\section*{Weak localisation on networks from a spectral determinant}

\subsection*{1. Premises and conventions}

A network has $V$ point-like vertices joined by $B$ thin diffusive wires (bonds). Bond $(ab)$ has length $l_{ab}$, and $L_{\rm tot}=\sum_{(ab)}l_{ab}$. Premises:
\begin{itemize}
\item All wires share one diffusion constant $D$ and one cross-section $A_w$. The diffusing density is uniform over the cross-section.
\item Disorder is weak, $k_F\ell_e\gg1$, and $\ell_e$ is much shorter than the bonds and $L_\varphi$.
\item Phase memory decays as $e^{-\gamma Dt}$ with $\gamma=1/L_\varphi^2$.
\item Spin is conserved and gives a factor 2. There is no spin-orbit or magnetic-impurity scattering.
\item The magnetic flux through the wires themselves is left out; the flux through the loops is kept.
\item No reservoir is attached.
\end{itemize}
The electron charge is $-e$ with $e>0$, and $\Phi_0=h/e$. The starting point is the standard leading-order interference correction to the local conductivity,
\begin{equation}
\delta\sigma(\mathbf r)=-\frac{2e^2D}{\pi\hbar}\int_0^\infty dt\,e^{-\gamma Dt}P(\mathbf r,\mathbf r;t).
\label{start}
\end{equation}
Here $P$ is the return kernel of a pair of time-reversed paths. It obeys the diffusion equation with charge $-2e$:
\begin{equation}
(\partial_t-D\mathcal D^2)P=\delta(\mathbf r-\mathbf r')\delta(t),\qquad
\mathcal D=\nabla+\frac{2ie}{\hbar}\mathbf A .
\end{equation}

\subsection*{2. Reduction to the graph}

Multiply the diffusion equation by $e^{-\gamma Dt}$ and integrate over time. Uniformity over the cross-section gives
\begin{equation}
D\int_0^\infty dt\,e^{-\gamma Dt}P=\frac{C(x,x')}{A_w},\qquad
(\gamma-\mathcal D^2)C(x,x')=\delta(x-x'),
\end{equation}
where now $\mathcal D=d/dx+ia(x)$ and $a=2eA_x/\hbar$ along the wire. At each vertex $C$ is continuous, and conservation of the diffusion current makes the sum of its outgoing derivatives $\mathcal DC$ vanish. Averaging \eqref{start} uniformly over the wire length,
\begin{equation}
\overline{\delta\sigma}=-\frac{2e^2}{\pi\hbar A_w}\,\overline C,\qquad
\overline C=\frac1{L_{\rm tot}}\int dx\,C(x,x).
\label{avg}
\end{equation}
The factor $1/A_w$ makes $\overline{\delta\sigma}$ a three-dimensional conductivity; without it the formula gives the one-dimensional quantity $A_w\overline{\delta\sigma}$.

\subsection*{3. The vertex matrix}

Let $\psi$ solve $(\gamma-\mathcal D^2)\psi=0$ on every bond, with vertex values $\psi_a$. Put $x=0$ at $a$ and $x=l$ at $b$, and define $\theta_{ab}=\int_a^b a\,dx=-\theta_{ba}$. The substitution $\psi=e^{-i\int_0^x a\,dx'}f$ gives $f''=\gamma f$, with $f(0)=\psi_a$ and $f(l)=e^{i\theta_{ab}}\psi_b$. Hence
\begin{equation}
f(x)=\frac{\psi_a\sinh\sqrt\gamma(l-x)+e^{i\theta_{ab}}\psi_b\sinh\sqrt\gamma x}{\sinh\sqrt\gamma l}.
\end{equation}
The outgoing derivative at $a$ is $\mathcal D\psi(0)=f'(0)$. Summed over the bonds at $a$ it equals $-(K\psi)_a$, where $K=\sqrt\gamma M$ and
\begin{equation}
M_{aa}=\sum_b\coth(\sqrt\gamma\,l_{ab}),\qquad
M_{ab}=-\frac{e^{i\theta_{ab}}}{\sinh(\sqrt\gamma\,l_{ab})}.
\label{M}
\end{equation}
The sum runs over bonds at $a$; $M_{ab}=0$ for unconnected vertices. Parallel bonds add their terms, and a bond returning to its own vertex is first divided by extra vertices. Around a loop enclosing flux $\Phi$,
\begin{equation}
\sum_{\rm loop}\theta=\frac{2e\Phi}{\hbar}=\frac{4\pi\Phi}{\Phi_0}.
\end{equation}

\subsection*{4. Green function in terms of $K$}

Let $u_\alpha(x)$ be the solution that equals 1 at vertex $\alpha$ and 0 at all others. Let $g(x,x')$ be the Green function that vanishes at all vertices; it is zero unless $x,x'$ lie on the same bond. Then
\begin{equation}
C(x,x')=g(x,x')+\sum_\alpha u_\alpha(x)\,C(\alpha,x').
\end{equation}
Let $d_\alpha(x')$ be the summed outgoing derivative of $g$ at $\alpha$. The vertex condition reads $d_\alpha(x')-\sum_\beta K_{\alpha\beta}C(\beta,x')=0$. To find $d_\alpha$, integrate by parts:
\begin{align}
u_\alpha^*(x')&=\int dx\left[u_\alpha^*(\gamma-\mathcal D^2)g-\big((\gamma-\mathcal D^2)u_\alpha\big)^*g\right]\nonumber\\
&=-\sum_{\rm bonds}\left[u_\alpha^*\mathcal Dg-(\mathcal Du_\alpha)^*g\right]_0^l=d_\alpha(x').
\end{align}
The last step uses $g=0$ at the vertices and $u_\alpha=1$ at $\alpha$ alone. Therefore
\begin{equation}
C(x,x')=g(x,x')+\sum_{\alpha\beta}u_\alpha(x)(K^{-1})_{\alpha\beta}u_\beta^*(x').
\label{green}
\end{equation}
The inverse exists. For vertex values $v$ and the corresponding $\psi=\sum_\alpha v_\alpha u_\alpha$, integration by parts gives
\begin{equation}
v^\dagger Kv=\int dx\left(|\mathcal D\psi|^2+\gamma|\psi|^2\right)>0,\qquad v\ne0 .
\label{Q}
\end{equation}

\subsection*{5. The trace is a logarithmic derivative}

\emph{Vertex part.} Differentiate \eqref{Q} with respect to $\gamma$ at fixed $v$. Besides $\int|\psi|^2dx$ this produces
\begin{equation}
2\,{\rm Re}\int dx\left[(\mathcal D\psi)^*\mathcal D\partial_\gamma\psi+\gamma\psi^*\partial_\gamma\psi\right]
=2\,{\rm Re}\sum_{\rm bonds}\left[(\mathcal D\psi)^*\partial_\gamma\psi\right]_0^l=0,
\end{equation}
because $\psi$ solves the bond equation and $\partial_\gamma\psi=0$ at the vertices. Since $v$ is arbitrary,
\begin{equation}
\int dx\,u_\alpha^*u_\beta=\partial_\gamma K_{\alpha\beta}.
\end{equation}
The second term of \eqref{green}, at $x=x'$, thus integrates to
\begin{equation}
{\rm Tr}\,(K^{-1}\partial_\gamma K)=\partial_\gamma\ln\det K .
\end{equation}

\emph{Bond part.} On one bond $g(x,x)=\sinh(\sqrt\gamma x)\sinh(\sqrt\gamma(l-x))/(\sqrt\gamma\sinh\sqrt\gamma l)$. With $2\sinh p\sinh q=\cosh(p+q)-\cosh(p-q)$,
\begin{equation}
\int_0^l g(x,x)\,dx=\frac{l\coth\sqrt\gamma l}{2\sqrt\gamma}-\frac1{2\gamma}
=\partial_\gamma\ln\frac{\sinh\sqrt\gamma l}{\sqrt\gamma}.
\end{equation}

\emph{Sum.} Use $\det K=\gamma^{V/2}\det M$ and collect one factor $\gamma^{-1/2}$ per bond:
\begin{equation}
\boxed{\;\overline{\delta\sigma}=-\frac{2e^2}{\pi\hbar A_w}\frac1{L_{\rm tot}}\frac{\partial\ln S}{\partial\gamma},\quad
S=\gamma^{(V-B)/2}\prod_{(ab)}\sinh(\sqrt\gamma\,l_{ab})\,\det M\;}
\label{main}
\end{equation}
The derivative is taken at fixed flux.

\emph{Check on a ring.} For two vertices joined by two bonds of total length $L$, \eqref{M} gives $S=2(\cosh\sqrt\gamma L-\cos\theta)$, with $\theta$ the loop phase. Summing the free Green function over windings gives the same trace:
\begin{equation}
\int_0^L C\,dx=\frac{L}{2\sqrt\gamma}\sum_{n=-\infty}^{\infty}e^{-|n|\sqrt\gamma L+in\theta}
=\frac{L\sinh\sqrt\gamma L}{2\sqrt\gamma(\cosh\sqrt\gamma L-\cos\theta)}=\partial_\gamma\ln S .
\end{equation}

\subsection*{6. Honeycomb network}

Take $N_c$ cells with periodic boundaries and equal bonds $l$: $V=2N_c$, $B=3N_c$, $L_{\rm tot}=3N_cl$. Write $s=\sqrt\gamma\,l=l/L_\varphi$. Bonds join the two sublattices, so with $F$ the matrix of phase factors between them,
\begin{equation}
\det M=(\sinh s)^{-2N_c}\det(\lambda-FF^\dagger),\qquad \lambda=9\cosh^2s .
\end{equation}
Define $W=N_c^{-1}{\rm Tr}(\lambda-FF^\dagger)^{-1}$. From $\partial_\gamma s=l^2/(2s)$ and $\partial_s\lambda=9\sinh2s$, \eqref{main} becomes
\begin{equation}
\overline C=\frac l6\left[\frac{\coth s+9W\sinh2s}{s}-\frac1{s^2}\right].
\label{honey}
\end{equation}
Number the cells $(m,n)$. Each site of one sublattice has neighbours in cells $(m,n)$, $(m-1,n)$ and $(m,n-1)$, so $F=1+T_1+T_2$ with unitary shifts $T_1,T_2$. A walk round a hexagon gives $T_1T_2T_1^{-1}T_2^{-1}$, which must equal the loop phase factor. As $F$ is a sum of three unitary matrices, $FF^\dagger\le9<\lambda$. For $N_c\to\infty$ the sums over wave numbers therefore become averages $\langle\cdot\rangle$ over $0\le k_1,k_2<2\pi$.

\emph{Zero flux.} The shifts commute, $T_j=e^{ik_j}$, and
\begin{equation}
W_0=\left\langle\frac1{\lambda-3-2\cos k_1-2\cos k_2-2\cos(k_1-k_2)}\right\rangle .
\end{equation}

\emph{Flux $\Phi_0/4$ per hexagon.} The loop phase is $\pi$, so the shifts anticommute. A sign $(-1)^m$ on the bonds of $T_2$ does this, with an even number of cells along $m$. In the doubled cell $T_1=e^{ik_1}X$ and $T_2=e^{ik_2}Z$, where $X,Z$ are the Pauli matrices $\bigl(\begin{smallmatrix}0&1\\1&0\end{smallmatrix}\bigr)$ and $\bigl(\begin{smallmatrix}1&0\\0&-1\end{smallmatrix}\bigr)$. Multiplying out,
\begin{equation}
\det(\lambda-FF^\dagger)=(\lambda-3)^2-4w,\quad
w=\cos^2k_1+\cos^2k_2+\sin^2(k_1-k_2).
\end{equation}
Half the $\lambda$-derivative of its logarithm gives the trace per original cell:
\begin{equation}
W_\pi=\left\langle\frac{\lambda-3}{(\lambda-3)^2-4w}\right\rangle .
\end{equation}

\subsection*{7. Numerical illustration}

Consider a model honeycomb of metal wiring lines with bonds of 1500 nm. Assumed model parameters are $L_\varphi=$ 6000 nm, line width 80 nm, line thickness 50 nm and classical conductivity 2 × 10⁷ S/m. Then $s=$ 0.250.

At zero flux, $W_0=$ 0.214 and \eqref{honey} gives $\overline C=$ 1080 nm. This is smaller than the value $L_\varphi/2=$ 3000 nm of an infinite wire. The averaged correction is
\begin{center}
$\overline{\delta\sigma}(0)=$ −4.20 × 10⁴ S/m,
\end{center}
whose magnitude is 0.210 per cent of the assumed classical conductivity.

A regular hexagon has area $3\sqrt3\,l^2/2$, so a flux $\Phi_0/4$ needs a field of 1.77 × 10⁻⁴ T. There $W_\pi=$ 0.177, $\overline C=$ 915 nm and
\begin{center}
$\overline{\delta\sigma}(\Phi_0/4)=$ −3.54 × 10⁴ S/m.
\end{center}
The flux thus raises the model's averaged conductivity by 6590 S/m.

$\overline C$ from \eqref{honey} is plotted against $L_\varphi$ for bonds of fixed length $l=$ 1500 nm, at zero flux and at $\Phi_0/4$ per hexagon. The two curves nearly coincide up to $L_\varphi=l$ and separate clearly only when $L_\varphi$ is several times $l$. There the zero-flux curve keeps rising, while the curve with flux flattens.

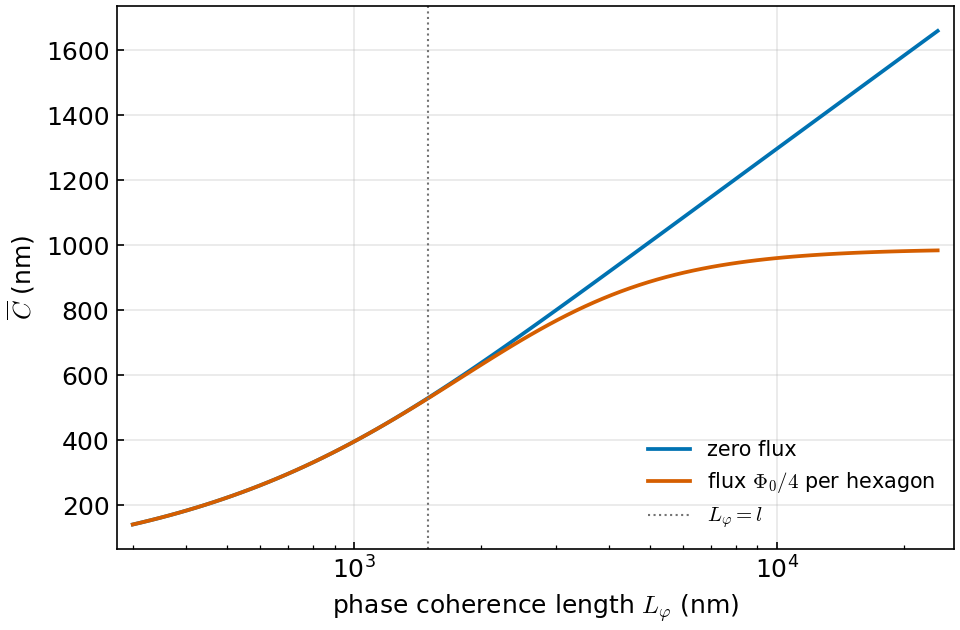

